# Why half the beam survives a lossy site

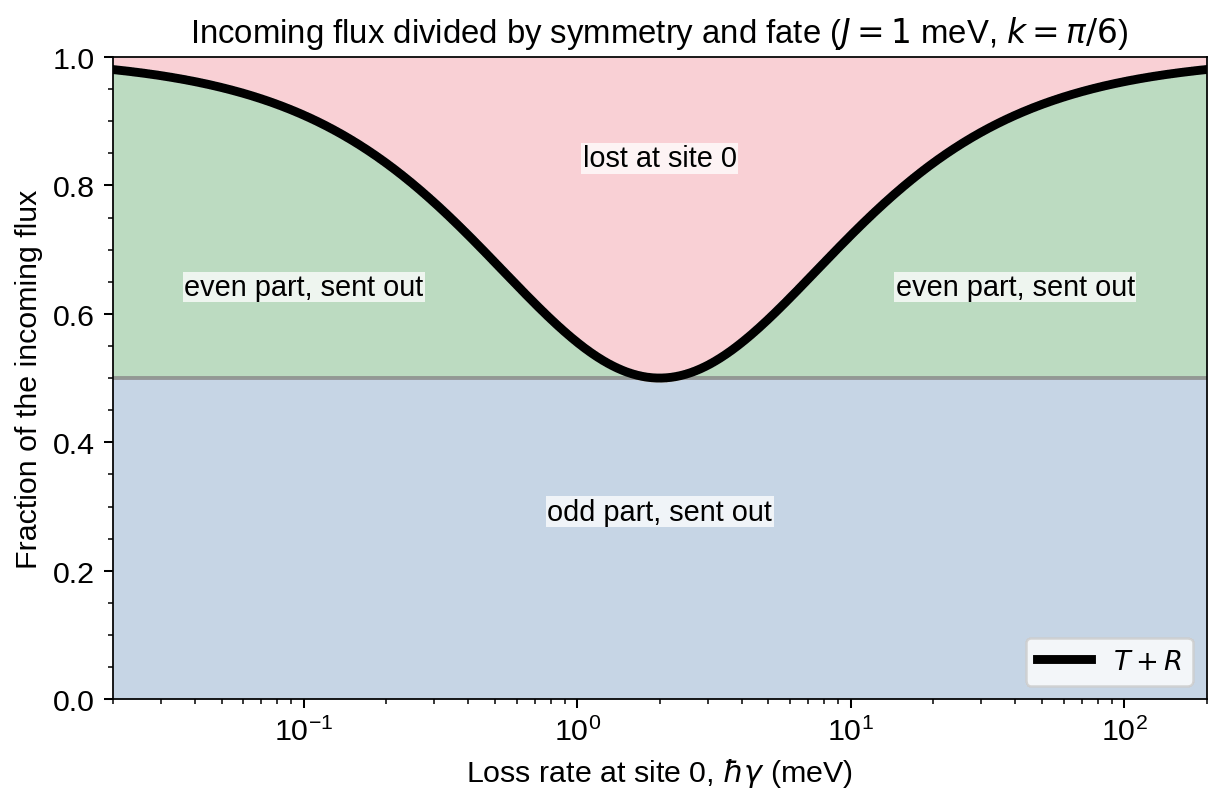

A particle hops along an infinite chain with nearest-neighbour hopping $J$ and can be lost only at site 0, at rate $\gamma$. The exact scattering solution is drawn for a beam from the left with wave number $k$; $T$ and $R$ are the transmitted and reflected fractions.

**1. Why does the blue band keep its height at every loss rate?**

A one-sided beam is an equal-flux superposition of inputs even and odd about site 0. The odd part forms a standing wave $\propto\sin kn$, where $n$ numbers the sites. Its node sits on the leak, so no value of $\gamma$ can drain it.

**2. Why does the green region close, and what does the closing point measure?**

There the even part has no outgoing wave. Picture it as unit-amplitude waves arriving from both sides, bringing flux $2v$, where $v$ is the speed in sites per unit time. With nothing going out, site 0 has occupation 1 and loses flux $\gamma$. Balance requires $\gamma=2v$. Halve the abscissa of the closing point and you have $\hbar v$; compare it with $2J\sin k$.

**3. Green reopens on the right. Does the beam leave in the same direction as on the left?**

No. Let the even part return with amplitude $S$; the odd part returns with $-1$. Then $t=(S+1)/2$ and $r=(S-1)/2$ are the transmission and reflection amplitudes. The green thickness is $S^2/2$, which hides the sign: $S$ is positive left of the closing point and negative right of it.

At 20 meV the curve reads about 0.83, so $S\approx-0.81$, $R\approx0.82$ and $T\approx0.01$. At 0.2 meV, $R$ and $T$ are exchanged. Strong loss keeps site 0 nearly empty, turning the leak into a mirror.

**4. How could the same leak absorb everything?**

Send equal, coherent beams from both sides, in phase at site 0. The odd part cancels, and the absorbed fraction becomes $1-S^2$, twice the pink thickness. At the closing point, that is the whole input.